\noindent\textbf{Student:} A Si cap covers relaxed Ge, with a gate oxide on top. When do holes start to fill the cap?

\noindent\textbf{Lecturer:} Let $z$ run from the oxide/cap interface at $0$ to the cap/Ge interface at $t$. At $z=t$ the Ge valence edge lies $\Delta E_v>0$ above that of Si. Premises: $p$ holes per area sit in a sheet at the Ge surface, the cap is free of charge, and the field vanishes deep in the Ge. Thermal, filling and confinement energies are set to zero, so holes occupy the highest valence edge. Let $N_d$ be the sheet density of ionised donors in the Ge. Gauss's law gives the field in the cap, counted positive along $+z$:
\begin{equation}
\mathcal{E}=-\frac{q(p+N_d)}{\varepsilon},\qquad \varepsilon=\varepsilon_r\varepsilon_0 .
\end{equation}
It raises the Si edge towards the oxide:
\begin{equation}
E_v^{\mathrm{Si}}(0)-E_v^{\mathrm{Ge}}(t)=-\Delta E_v+\frac{q^2(p+N_d)\,t}{\varepsilon}.
\end{equation}
Filling starts when this difference reaches zero:
\begin{equation}
p_c=\frac{\varepsilon\,\Delta E_v}{q^2t}-N_d .
\label{eq:pc}
\end{equation}
Take $t=$ 2 nm, $N_d=0$ and an assumed offset of 0.5 eV. Give the cap the permittivity of bulk Si, $\varepsilon_r=$ 11.7 (compiled value, Ioffe Institute, 300 K). The model then gives $p_c=$ 1.62 × 10¹³ cm$^{-2}$.

Now change one thing at a time, keeping the offset fixed. Which way does $p_c$ move if

(a) the cap grows to 3 nm;

(b) the Ge contains 2 × 10¹² ionised donors per cm$^2$;

(c) the oxide/cap interface carries 2 × 10¹² positive fixed charges per cm$^2$?

\noindent\textbf{Student:} For (a), nothing moves. The field depends on charge, not on thickness.

\noindent\textbf{Lecturer:} At equal $p$ the field is equal, but it acts over a longer path. The edge rises further, so fewer holes suffice to cancel the offset. By (\ref{eq:pc}), $p_c\propto 1/t$ at $N_d=0$: it falls to 1.08 × 10¹³ cm$^{-2}$, a loss of 33.3 percent.

\noindent\textbf{Student:} In (b) the donors are immobile. They can't enter the cap, so why count them?

\noindent\textbf{Lecturer:} Their field can. Donors and holes are both positive and both lie below the cap, so they add to the same drop. Each donor takes the place of one hole in the budget. The threshold falls by $N_d$, to 1.42 × 10¹³ cm$^{-2}$.

The threshold density $p_c$ is plotted against the cap thickness $t$, without donors and with $N_d=$ 2 × 10¹² cm$^{-2}$, at a fixed offset of 0.5 eV and $\varepsilon_r=$ 11.7. Both curves fall as the cap thickens, while the vertical gap between them stays equal to $N_d$ at every thickness.

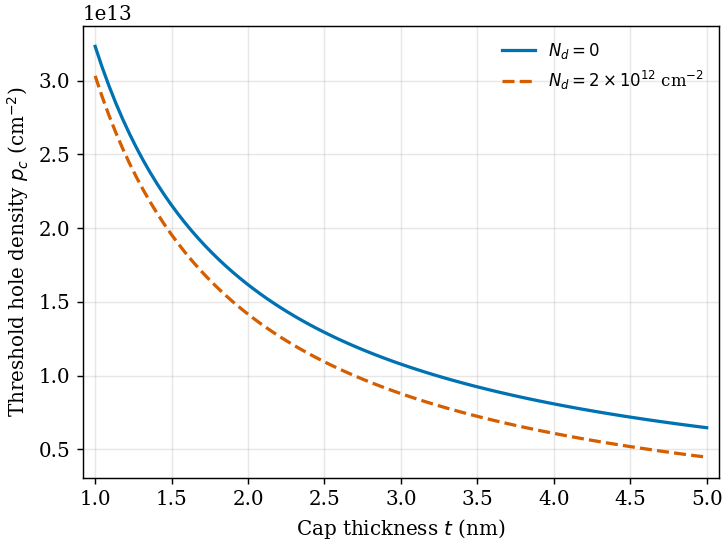

\noindent\textbf{Student:} Then (c) must raise $p_c$. Positive charge at the cap's surface repels holes from it.

\noindent\textbf{Lecturer:} Which charge fixes the field inside the cap?

\noindent\textbf{Student:} The charge below it. The fixed charge lies above, so at given $p$ the cap's field is the same, and $p_c$ doesn't change. But does the repulsion just disappear?

\noindent\textbf{Lecturer:} The gate pays for it. To hold the same $p$, it needs $N_f$ more negative elementary charges per area. With a charge-free oxide of thickness $t_{\mathrm{ox}}$ and permittivity $\varepsilon_{\mathrm{ox}}$, the gate voltage at threshold, measured against the Ge bulk, shifts by
\begin{equation}
\Delta V_G=-\frac{qN_f t_{\mathrm{ox}}}{\varepsilon_{\mathrm{ox}}}.
\end{equation}
For an assumed 4 nm oxide with assumed relative permittivity 20, the gate must be 72.4 mV more negative.

\noindent\textbf{Student:} So (a) lowers the threshold by a factor, (b) lowers it by a fixed amount, and (c) moves the gate voltage but not the hole density.